Feibelman d-parameter correction to surface quenching, and the sign lost at a hard wall

Model and conventions

A simple (alkali-type) metal is modelled as jellium. A uniform positive background of number density n fills x < 0. The electrons, of mass m and charge −e, are held by its electrostatic attraction with no further barrier, so their density extends into x > 0. The surface is neutral, and each electron feels a friction force −mγv. An oxide spacer enters as a real permittivity εₒₓ, which is also taken as the background permittivity of the metal. In SI units, with time dependence exp(−iωt), the permittivity of the metal relative to the oxide is

ε = 1 − Ω²/ω̃², with ω̃² = ω(ω + iγ) and Ω² = ne²/(ε₀εₒₓm).

A field normal to the surface induces a charge density ρ(x) there. Define

σ = ∫ρ dx, d = (1/σ)∫xρ dx, d₊ = (1/σ)∫₀^∞ xρ dx.

The Feibelman parameter d is the complex centroid of the induced charge, measured outward from the background edge. The part d₊ comes from the electron tail. The model takes Re d₊ > 0, as holds when Re(ρ/σ) is positive throughout the tail.

A weakly coupled point dipole, normal to the surface, sits at x = z on a spacer of thickness z capped with the same oxide. Its decay rate in unbounded oxide is Γ₀, and k = √εₒₓ ω/c. The premises are linear response, quasi-static fields (kz ≪ 1 and kz√|ε| ≪ 1), and a charge layer thin compared with z and 1/q, where q is the wave number along the surface.

Result

With r₀ = (ε − 1)/(ε + 1), the reflection coefficient is

rₚ = (ε − 1)(1 + qd)/[ε + 1 − (ε − 1)qd]. (1)

To first order in qd and r₀qd, the rate of quenching by the metal is

Γ⊥/Γ₀ = (3/8)(kz)⁻³ Im{r₀[1 + (3d/2z)·2ε/(ε + 1)]}. (2)

For γ = 0 the surface plasmon has the frequency

ωₛ(q) = ωₛ(1 − q Re d/2), ωₛ = Ω/√2, (3)

with d taken at ωₛ. The balance of forces on the electrons requires

(Ω² − ω̃²)d = Ω²d₊. (4)

At ωₛ and γ = 0 this gives d = 2d₊, so the plasmon of this metal shifts to the red as q grows.

A wrong attempt

The following calculation of d is wrong for this metal.

Treat the electrons as a uniform fluid whose pressure changes by mβ² times the change in number density. The current density J obeys

(γ − iω)J = ε₀εₒₓΩ²E − β²ρ′,

where a prime means d/dx. Continuity, J′ = iωρ, and Gauss's law, E′ = ρ/(ε₀εₒₓ), turn this into

ρ″ = κ²ρ, κ = √(Ω² − ω̃²)/β, Re κ > 0.

Close the fluid with a hard wall at the background edge:

J(0) = 0, and ρ = 0 for x > 0. (W)

The solution that decays into the metal is ρ = σκ exp(κx). Its centroid is

dₕ = −1/κ. (wrong)

At ωₛ and γ = 0 one has κ = ωₛ/β, and (3) gives

ωₛ(q) = ωₛ + βq/2. (wrong)

The attempt predicts a blue shift for every β > 0. For γ = 0 and ω < ωₛ, both r₀ and dₕ are real, so (2) also predicts no quenching.

The symptom

The result violates the force balance (4). The attempt puts no charge outside, so d₊ = 0, and (4) then demands d = 0. Instead it gives

(Ω² − ω̃²)dₕ − Ω²d₊ = −β²κ = −β²ρ(0)/σ.

The remainder is proportional to the change in fluid pressure at x = 0. It represents a force exerted by the wall, and the jellium contains nothing that could exert it.

The faulty line

The wrong sign of Re d comes from line (W). The algebra after it is correct for this fluid behind a rigid wall. But (W) removes the tail that determines d through (4), and confines the induced charge to x < 0. For γ = 0 and ω < Ω that charge has a single sign, so its centroid is negative by construction.

The mended derivation

Force balance. Take a thick slab −L < x < 0 in a uniform normal field, equal to E₀ outside. By Gauss's law the background pulls on an electron with the force −mΩ²X, where X = x + L/2 inside the slab and X = ±L/2 beyond its right and left faces. The forces between electrons cancel in the sum. Ehrenfest's theorem for the dipole moment per area, P = ∫(x + L/2)ρ dx, therefore reads

−ω̃²P = ε₀εₒₓΩ²LE₀ − Ω²∫Xρ dx.

The two faces carry ±σ, so P = σ(L + 2d) and ∫Xρ dx = P − 2σd₊. Hence

(Ω² − ω̃²)σ(L + 2d) = ε₀εₒₓΩ²LE₀ + 2Ω²σd₊.

The field deep inside is E₀/ε, which fixes σ = ε₀εₒₓE₀(ε − 1)/ε = ε₀εₒₓE₀Ω²/(Ω² − ω̃²). The terms in L cancel, and (4) remains.

Reflection. For one lateral Fourier component, write the potential as exp(qx) − rₚ exp(−qx) outside and t exp(qx) inside. A neutral surface has no excess of electrons to carry an extra tangential current, so the normal displacement is continuous to first order in q:

1 + rₚ = εt.

A charge σ centred at d is equivalent to σ at x = 0 plus a dipole layer σd. The potential thus jumps by σd/(ε₀εₒₓ), which is d times the jump in the normal field:

1 − rₚ − t = −qd(1 + rₚ − t).

Eliminating t gives (1).

Plasmon. The pole of (1) lies at ε + 1 = (ε − 1)qd. For γ = 0 this is ω² = (Ω²/2)(1 − qd). The real part of its square root, to first order, is (3). With d = 2d₊ the shift is

Δω = −ωₛq Re d₊ < 0.

Quenching. Below a dipole p, its potential at lateral distance s is

−[p/(4πε₀εₒₓ)] ∫₀^∞ q J₀(qs) exp[−q(z − x)] dq,

with J₀ the Bessel function. Reflecting each component gives the field at the dipole,

Eᵣ = [p/(4πε₀εₒₓ)] ∫₀^∞ q² rₚ exp(−2qz) dq.

For real p the absorbed power is (ω/2)p Im Eᵣ. Dividing by the power radiated in unbounded oxide, ωk³p²/(12πε₀εₒₓ), gives

Γ⊥/Γ₀ = [3/(2k³)] ∫₀^∞ q² Im rₚ exp(−2qz) dq. (5)

To first order, rₚ = r₀[1 + (1 + r₀)qd], and 1 + r₀ = 2ε/(ε + 1). The integrals of q² exp(−2qz) and q³ exp(−2qz) are 1/(4z³) and 3/(8z⁴). Their ratio is the mean wave number q̄ = 3/(2z), and (2) follows.

For γ = 0 and ω < ωₛ, r₀ is real and greater than 1, and (2) reduces to

Γ⊥/Γ₀ = (9/16) r₀(1 + r₀) Im d/(k³z⁴).

This loss without bulk friction is proportional to Im d, so it vanishes for the real dₕ of the attempt.

Size of the error

As a stand-in for a gold mirror with an oxide spacer, take the model with the assumed parameters εₒₓ = 2.25, ħΩ = 6 eV, ħγ = 0.1 eV and β = 10⁶ m/s. Assume also Re d₊ = 0.03 nm and Im d₊ = 0.01 nm, both at ωₛ and at the emission energy ħω = 2 eV. The numbers below belong to this model and do not fix the sign of d for gold.

At the emission energy, (4) gives Re d = 0.0337 nm and Im d = 0.0115 nm. The hard wall gives Re dₕ = −0.116 nm and Im dₕ = −3.64 × 10⁻⁴ nm.

Equation (2) is the local rate, that for d = 0, multiplied by 1 + ℓ/z, where

ℓ = (3/2) Im[r₀(1 + r₀)d]/Im r₀.

The mended value is ℓ = 2.93 nm, and the hard wall gives −0.710 nm. The z⁻⁴ term therefore has the wrong sign as well. The rates Γ⊥/Γ₀ are:

z (nm) | local | hard wall (wrong) | mended | mended/hard wall
1 | 1960 | 567 | 7700 | 13.6
2 | 245 | 158 | 604 | 3.82
3 | 72.6 | 55.4 | 143 | 2.59

At z = 1 nm the expansion parameter |r₀q̄d| is 0.069 for the mended d and 0.22 for the hard wall. Integrating (5) with (1) unexpanded gives rates of 8860 and 1030 there, in the ratio 8.6. They still lie on opposite sides of the local rate.

The plot below shows the quenching rate divided by the local rate as a function of z, at ħω = 2 eV and with the parameters assumed above, both from the first-order result (2) and from (5) with (1) unexpanded. The mended d raises the rate above the local value at every thickness shown, whereas the hard wall lowers it. As the spacer thickens, the first-order and unexpanded curves draw together and approach the local rate from opposite sides for the two choices of d.

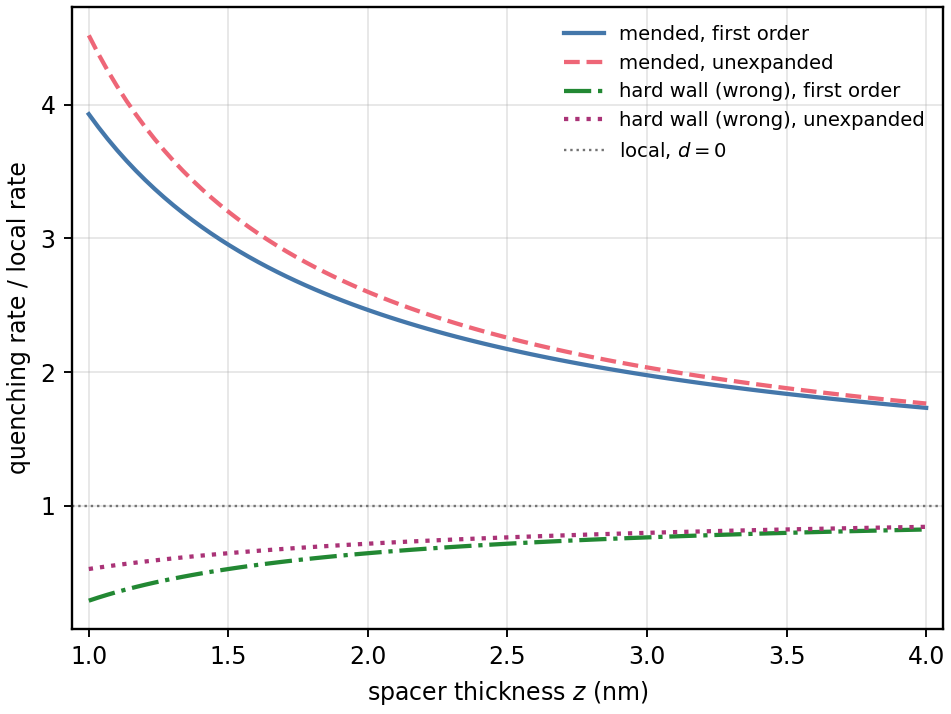

The plasmon shifts ħΔω from ħωₛ = 4.24 eV, for γ = 0 and q = q̄, are:

z (nm) | hard wall (wrong), meV | mended, meV
1 | +494 | −191
2 | +247 | −95.5
3 | +165 | −63.6

At each thickness the hard wall replaces the red shift by a blue shift β/(2ωₛ Re d₊) = 2.59 times as large.